\section*{Kadanoff's lower bound on an Ising strip of width two: limits and scaling}

\subsection*{Model and dimensionless groups}

Take two adjacent rows of two-state dipoles as a model of a narrow line in a memory oxide. The rows are the legs of a ladder with an even number $N$ of rungs, closed into a ring. Rung $i$ carries the classical spins $s_i,t_i=\pm1$. There is no applied field, and the energy is
\begin{equation}
E=-J\sum_i(s_is_{i+1}+t_it_{i+1})-J_\perp\sum_i s_it_i ,
\end{equation}
with $J>0$ along the legs and $J_\perp>0$ across the rungs. In equilibrium at temperature $T$ define $H=E/k_BT$, $Z=\mathrm{Tr}\,e^{-H}$ and $F[H]=-\ln Z$, where Tr sums over all spin states. The reduced free energy per rung is $f=\lim_{N\to\infty}F/N$.

The three energies $J$, $J_\perp$ and $k_BT$ form two independent ratios,
\begin{equation}
K=\frac{J}{k_BT},\qquad L=\frac{J_\perp}{k_BT}.
\end{equation}
The physical free energy per rung is therefore $k_BT\,f(K,L)$, and multiplying $J$, $J_\perp$ and $T$ by a common factor leaves $f$ unchanged. A change of temperature moves the system along the ray $L=rK$, with $r=J_\perp/J$. Lengths are counted in rung spacings.

\subsection*{One inequality, two bounds}

Let $V$ be a real function of the spins, and let $\langle\cdot\rangle$ be the average with weight $e^{-H}/Z$. Apply $e^{-w}\ge1-w$ to $w=V-\langle V\rangle$, whose average is zero:
\begin{equation}\label{eq:ineq}
\mathrm{Tr}\,e^{-H-V}=Ze^{-\langle V\rangle}\langle e^{-w}\rangle\ge Ze^{-\langle V\rangle},
\qquad F[H+V]\le F[H]+\langle V\rangle .
\end{equation}
If $H$ is the system of interest and $\langle V\rangle=0$, then $\mathrm{Tr}\,e^{-H-V}\ge\mathrm{Tr}\,e^{-H}$, and the modified system gives a lower bound on $F[H]$. This is Kadanoff's lower-bound theorem. A $V$ that removes a term from one place and adds it at a place equivalent by symmetry has zero average; such a change is called potential moving.

If instead $H$ is a solvable reference and $H+V$ is the system of interest, Eq.~\eqref{eq:ineq} is an upper bound, with the first cumulant $\langle V\rangle$ as the correction to the reference.

\subsection*{The strip in closed form}

Call the square between rungs $i$ and $i+1$ plaquette $i$, and share each rung between its two plaquettes. Then $-H=\sum_iv_i$, with
\begin{equation}
v_i=K(s_is_{i+1}+t_it_{i+1})+\tfrac12L(s_it_i+s_{i+1}t_{i+1}).
\end{equation}
The $4\times4$ transfer matrix $M$ has entries $e^{v_i}$, and $Z=\mathrm{Tr}\,M^N$. Write $C=\cosh2K$ and $S=\sinh2K$. On the two combinations of rung states that are even under spin reversal, $M$ has diagonal entries $2Ce^{\pm L}$ and both off-diagonal entries equal to two. The two odd combinations are eigenvectors already. The eigenvalues are
\begin{equation}\label{eq:eig}
\lambda_{1,4}=2\left(C\cosh L\pm\sqrt{1+g^2}\right),\qquad
\lambda_{2,3}=2Se^{\pm L},\qquad g=C\sinh L .
\end{equation}
Since $\lambda_1>2Ce^L$ and $\lambda_1\lambda_4=\lambda_2\lambda_3=4S^2$, they are ordered as $\lambda_1>\lambda_2>\lambda_3>\lambda_4>0$. Hence $f=-\ln\lambda_1$.

\subsection*{Potential moving with a variational kernel}

Put a block spin $\mu_i=\pm1$ on each odd plaquette, so that every original spin belongs to one block. Let $\sigma_i$ be the sum of the four spins of plaquette $i$. Couple each block spin to its plaquette through the kernel
\begin{equation}
P_i=\frac{e^{p\mu_i\sigma_i}}{2\cosh p\sigma_i}=e^{p\mu_i\sigma_i-u_i},\qquad
u_i=\ln(2\cosh p\sigma_i),\qquad p\ge0 .
\end{equation}
Because $\sum_{\mu_i}P_i=1$, inserting the kernels leaves $Z$ unchanged for every $p$. The enlarged Hamiltonian is $\tilde H=H-\sum_{\rm odd}\ln P_i$. Now move $v_i-u_i$ from the odd plaquettes to the even ones:
\begin{equation}
\begin{aligned}
V&=\sum_{\rm odd}(v_i-u_i)-\sum_{\rm even}(v_i-u_i),\\
-\tilde H-V&=\sum_{\rm odd}p\mu_i\sigma_i+\sum_{\rm even}(2v_i-u_i).
\end{aligned}
\end{equation}
This $V$ contains no block spin. Summing over the block spins returns the original ensemble, which is invariant under a shift by one rung. Thus $\langle V\rangle=0$ and the theorem applies.

After the move, each even plaquette can be summed separately. Let $\rho$ and $\rho'$ be the spin sums on its two rungs, and $\mu$ and $\mu'$ the neighbouring block spins. Its sixteen states give the bond weight
\begin{equation}
R_{\mu\mu'}=\sum e^{2v}\,\frac{e^{p(\mu\rho+\mu'\rho')}}{2\cosh p(\rho+\rho')} .
\end{equation}
Spin reversal gives $R_{++}=R_{--}$ and $R_{+-}=R_{-+}$. The block spins therefore form an Ising chain with coupling $K_1=\frac12\ln(R_{++}/R_{+-})$ and largest eigenvalue $\Lambda=R_{++}+R_{+-}$. One block stands for two rungs, so
\begin{equation}
f\ge-\tfrac12\ln\Lambda(p),\qquad
\Lambda(p)=\sum e^{2v}\,\frac{\cosh p\rho\,\cosh p\rho'}{\cosh p(\rho+\rho')} .
\end{equation}
Two states have $\rho=\rho'=\pm2$, two have $\rho=-\rho'=\pm2$, eight have one vanishing sum and four have two. With $y=\cosh4p$ they add up to
\begin{equation}\label{eq:Lam}
\begin{aligned}
\Lambda&=e^{2L}\left[e^{4K}(1+1/y)+e^{-4K}(1+y)\right]+8+4e^{-2L}\cosh4K\\
&=\lambda_1^2+\lambda_3^2+\lambda_4^2+e^{2L}\left(e^{2K}y^{-1/2}-e^{-2K}y^{1/2}\right)^2 .
\end{aligned}
\end{equation}

For small $p$, $\Lambda=\mathrm{Tr}\,M^2-16p^2e^{2L}\sinh4K+O(p^4)$, so switching on the kernel raises the bound. For large $p$ the bound falls as $2(K-p)-L+\frac12\ln2$. The maximum lies where the square in Eq.~\eqref{eq:Lam} vanishes:
\begin{equation}\label{eq:low}
\cosh4p^*=e^{4K},\qquad f_-=-\tfrac12\ln\left(\lambda_1^2+\lambda_3^2+\lambda_4^2\right).
\end{equation}
Compared with $p=0$, the best kernel removes $\lambda_2^2$, the largest of the three excess terms. The remaining gap is
\begin{equation}\label{eq:gap}
\delta_-=f-f_-=\tfrac12\ln\left(1+\frac{\lambda_3^2+\lambda_4^2}{\lambda_1^2}\right),
\qquad 0<\delta_-<\tfrac12\ln3 .
\end{equation}
The optimum is independent of $L$. Expanding its condition gives $p^*\simeq\sqrt{K/2}\,(1+2{K}/3)$ for small $K$ and $p^*\simeq K+\frac14\ln2-\frac1{16}e^{-8K}$ for large $K$.

\subsection*{The best bound along the trajectory}

Repeating the step generates a trajectory of couplings $K_1,K_2,\dots$, with a new kernel parameter at each step. Each step bounds the free energy of the preceding model from below. Any sequence of parameters thus gives a lower bound on $f$, and the best bound is the maximum over the whole sequence.

The first step has $R_{++}=\frac12\mathrm{Tr}\,M^2$, so at $p^*$ it gives $\tanh K_1=\lambda_2^2/\Lambda(p^*)>0$. On a chain with coupling $K_n$, use the same move with two spins per block and parameter $p_n$. With $y_n=\cosh2p_n$, the four states of a bond give
\begin{equation}
R_{++}=2\cosh2K_n,\qquad R_{+-}=e^{2K_n}/y_n+e^{-2K_n}y_n\ge2 .
\end{equation}
Equality holds at $y_n=e^{2K_n}$. There $R_{++}+R_{+-}=(2\cosh K_n)^2$, the square of the largest eigenvalue of the chain before the move, so the step loses nothing. The recursion becomes $\tanh K_{n+1}=\tanh^2K_n$, which flows to zero coupling. Equation~\eqref{eq:low} is therefore the maximum over the whole trajectory, and the entire gap arises in the first step.

\subsection*{The upper bound from the first cumulant}

Keep the same blocks and kernel. As the reference take the kernels together with the four bonds inside each odd plaquette; the leg bonds between blocks are the perturbation. At fixed block spins the reference blocks are independent. Each has partition sum $z/2$, and each of its four spins has mean $\mu m$. Writing the kernel as $\frac12(1+\mu\tanh p\sigma)$ and summing the sixteen states gives
\begin{equation}
z=8(1+C\cosh2L),\qquad m=\frac{2e^{2K+2L}\tanh4p+4\tanh2p}{z}.
\end{equation}
Two leg bonds join neighbouring blocks, so the first cumulant is $-2Km^2\mu\mu'$ per pair of neighbours. Apply Eq.~\eqref{eq:ineq} at each configuration of block spins, then sum the resulting chain:
\begin{equation}\label{eq:up}
f\le f_+=-\tfrac12\ln\left[z\cosh(2Km^2)\right].
\end{equation}
Since $m$ increases with $p$, the lowest upper bound is reached as $p\to\infty$, where the kernel is a majority rule with ties split equally. From here on $m=(2e^{2K+2L}+4)/z$ and $\delta_+=f_+-f$.

\subsection*{Four limits}

Each limit follows from Eqs.~\eqref{eq:eig}, \eqref{eq:gap} and \eqref{eq:up}, with the other coupling held fixed.

\paragraph{Weak legs, $K\to0$.} Put $\tau=\tanh L$ and use $C\simeq1+2{K}^2$. Then $\lambda_3/\lambda_1\simeq(1-\tau)K$, $\lambda_4/\lambda_1=O(K^2)$ and $m\to m_a=(1+\tau)(3-\tau)/8$, so that
\begin{equation}\label{eq:smallK}
\begin{aligned}
f&=-\ln(4\cosh L)-(1+\tau^2)K^2+O(K^4),\\
\delta_-&=\tfrac12(1-\tau)^2K^2+O(K^4),\\
\delta_+&=\left[\tfrac12(1+\tau^2)-m_a^4\right]K^2+O(K^3).
\end{aligned}
\end{equation}
Both bounds reproduce the isolated rungs and depart from $f$ at order $K^2$.

\paragraph{Strong legs, $K\to\infty$.} Put $x=e^{-4K}$ and use $\sqrt{1+g^2}\simeq g+1/(2g)$, which requires $g\gg1$. Then $\lambda_3/\lambda_1\simeq e^{-2L}(1-2x\coth L)$, $\lambda_4/\lambda_1\simeq e^{-2L}(1-4x\coth L)$ and $m\to m_b=1/(1+e^{-4L})$:
\begin{equation}\label{eq:largeK}
\begin{aligned}
f&=-2{K}-L-(2\coth L-1)x+O(x^2),\\
\delta_-&=\tfrac12\ln(1+2e^{-4L})-\frac{6x\coth L}{e^{4L}+2}+O(x^2),\\
\delta_+&=(1-m_b^2)K+\tfrac12\ln m_b+o(1).
\end{aligned}
\end{equation}
The lower gap saturates, while the upper gap grows linearly with $K$.

\paragraph{Weak rungs, $L\to0$.} Put $\kappa=\tanh K$ and use $\sqrt{1+g^2}\simeq1+g^2/2$, which requires $g\ll1$. To first order in $L$, $\lambda_3/\lambda_1=\kappa(1-L)$ and $\lambda_4/\lambda_1=\kappa^2$. With $m\to m_c=(e^{2K}+2)/[4(1+C)]$,
\begin{equation}\label{eq:smallL}
\begin{aligned}
f&=-2\ln(2\cosh K)-\tfrac12CL^2+O(L^4),\\
\delta_-&=\tfrac12\ln(1+\kappa^2+\kappa^4)-\frac{\kappa^2L}{1+\kappa^2+\kappa^4}+O(L^2),\\
\delta_+&=\tfrac12\ln\frac{\cosh^2K}{\cosh(2Km_c^2)}-\frac{Km_ce^{2K}\tanh(2Km_c^2)}{1+C}\,L+O(L^2).
\end{aligned}
\end{equation}
The rung correlation $\langle s_it_i\rangle=-\partial f/\partial L$ vanishes at $L=0$. Both gaps have a term linear in $L$, so neither bound reproduces this derivative.

\paragraph{Strong rungs, $L\to\infty$.} Put $\theta=\tanh2K$ and expand the root for large $g$ again. Then $\lambda_3/\lambda_1\simeq\theta e^{-2L}$, $\lambda_4/\lambda_1\simeq\theta^2e^{-2L}$ and $m\to m_d=(1+\theta)/2$:
\begin{equation}\label{eq:largeL}
\begin{aligned}
f&=-L-\ln(2C)-e^{-2L}/C^2+O(e^{-4L}),\\
\delta_-&=\tfrac12(\theta^2+\theta^4)e^{-4L}+O(e^{-6L}),\\
\delta_+&=\tfrac12\ln\frac{C}{\cosh(2Km_d^2)}+O(e^{-2L}).
\end{aligned}
\end{equation}
The strip becomes a single chain with twice the leg coupling $K$. The lower bound reproduces this chain and its first correction, of order $e^{-2L}$. The upper gap stays finite because $m_d<1$.

\subsection*{Crossovers}

\paragraph{Locking of the legs.} Differentiating $f=-\ln\lambda_1$ gives
\begin{equation}
\langle s_it_i\rangle=\frac{g}{\sqrt{1+g^2}} .
\end{equation}
The legs are nearly independent for $g\ll1$ and locked together for $g\gg1$. Define the crossover by $g=1$, that is $\sinh L_\times=1/\cosh2K$. For large $K$ this gives $L_\times\simeq2e^{-2K}$.

An isolated leg has correlation $\kappa^n$ at distance $n$, so its correlation length is $\xi=-1/\ln\kappa\simeq e^{2K}/2$. For large $K$ and small $L$, $g\simeq L\xi$ is thus the rung coupling accumulated over one correlation length. Taking $K\to\infty$ at fixed $L\xi$ yields the scaling form
\begin{equation}
f+2{K}\simeq-\frac1\xi\sqrt{1+(L\xi)^2}.
\end{equation}
Under a change of length scale by a factor $b$, with $\xi\to\xi/b$ and $L\to bL$, this term is multiplied by $b$, as a free energy per unit length must be. In the same limit the term tends to zero while $\delta_-\to\frac12\ln3$, so the lower bound does not resolve the locking crossover at large $K$. By Eq.~\eqref{eq:largeK}, its gap crosses over to the decay $e^{-4L}$ at $2e^{-4L}=1$, or $L=\frac14\ln2$.

\paragraph{Anisotropy.} On cooling at fixed $r$, both couplings become large, with $\lambda_1\simeq e^{2K+L}$ and $1-m\simeq(e^{-2K}+e^{-2L})^2$. The leading terms are
\begin{equation}
f+2{K}+L\simeq-e^{-4K},\qquad \delta_-\simeq e^{-4L},\qquad
\delta_+\simeq2{K}\left(e^{-2K}+e^{-2L}\right)^2 .
\end{equation}
The ratio of the lower gap to the thermal term $e^{-4K}$ is $e^{-4(r-1)K}$, which places a crossover at $r=1$. For $r>1$ the lower bound reproduces the leading thermal term, and at $r=1$ it doubles that term. For $r<1$ the gap exceeds the term by a factor that grows on cooling.

\paragraph{The closer bound.} At low temperature $\delta_+/\delta_-$ diverges, so the lower bound is closer. At high temperature, Eq.~\eqref{eq:smallK} with $\tau\to0$ gives $\delta_-\simeq K^2/2$ and $\delta_+\simeq[\frac12-(\frac38)^4]K^2$, so the upper bound is closer. By continuity the two gaps are equal at some temperature on every ray.

\subsection*{Numbers for the dipole rows}

Assume $J=20$~meV and $J_\perp=30$~meV, so that $r=1.5$; all numbers below belong to this model. At $T=300$~K the couplings are $K=0.774$ and $L=1.16$. The best kernel has $p^*=0.947$ and produces a chain with $K_1=1.08$. The lower bound, the transfer-matrix value and the upper bound for the free energy per rung are
\begin{equation}
-71.78\ \mathrm{meV}<-71.60\ \mathrm{meV}<-69.35\ \mathrm{meV}.
\end{equation}
At $p=0$ the lower gap would be $0.2993$, so optimising the kernel reduces it by a factor of $43$.

The table keeps $J$ fixed and varies the temperature and the assumed rung coupling.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$T$ (K) & $J_\perp$ (meV) & $g$ & $f$ & $\delta_-$ & $\delta_+$\\
\hline
300 & 1 & $0.10$ & $-1.9350$ & $0.223821$ & $0.2345$\\
300 & 10 & $0.97$ & $-2.0888$ & $0.106584$ & $0.1818$\\
300 & 30 & $3.53$ & $-2.7696$ & $0.006960$ & $0.0870$\\
300 & 60 & $12.39$ & $-3.9141$ & $0.000071$ & $0.0616$\\
150 & 30 & $55.79$ & $-5.4176$ & $0.000092$ & $0.0084$\\
900 & 30 & $0.45$ & $-1.5342$ & $0.013729$ & $0.0310$\\
\hline
\end{tabular}
\end{center}

For the first row, the weak-rung expansion \eqref{eq:smallL} gives $\delta_-\simeq0.2244$. For the fourth row, the strong-rung expansion \eqref{eq:largeL} gives $\delta_-\simeq0.000071$. At 300~K the locking crossover lies at $J_\perp=10.3$~meV. With $J_\perp=30$~meV it lies at $T=528$~K, and on this ray the two gaps are equal at $K=0.0145$.

The gaps between the bounds and the exact $f$ are plotted against $J_\perp$ at $J=20$~meV and $T=300$~K. For weak rungs $\delta_-$ and $\delta_+$ are comparable, but as the legs lock $\delta_-$ approaches the $e^{-4L}$ decay of Eq.~\eqref{eq:largeL}, while $\delta_+$ levels off. This decay is due to the optimised kernel: at $p=0$ the lower gap stays above even $\delta_+$ over the whole range.

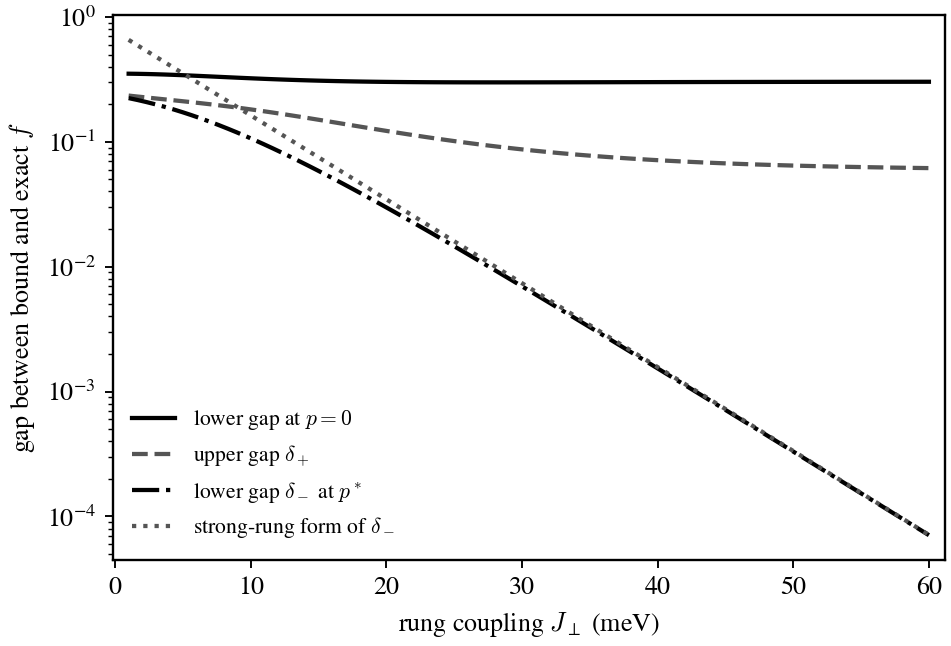

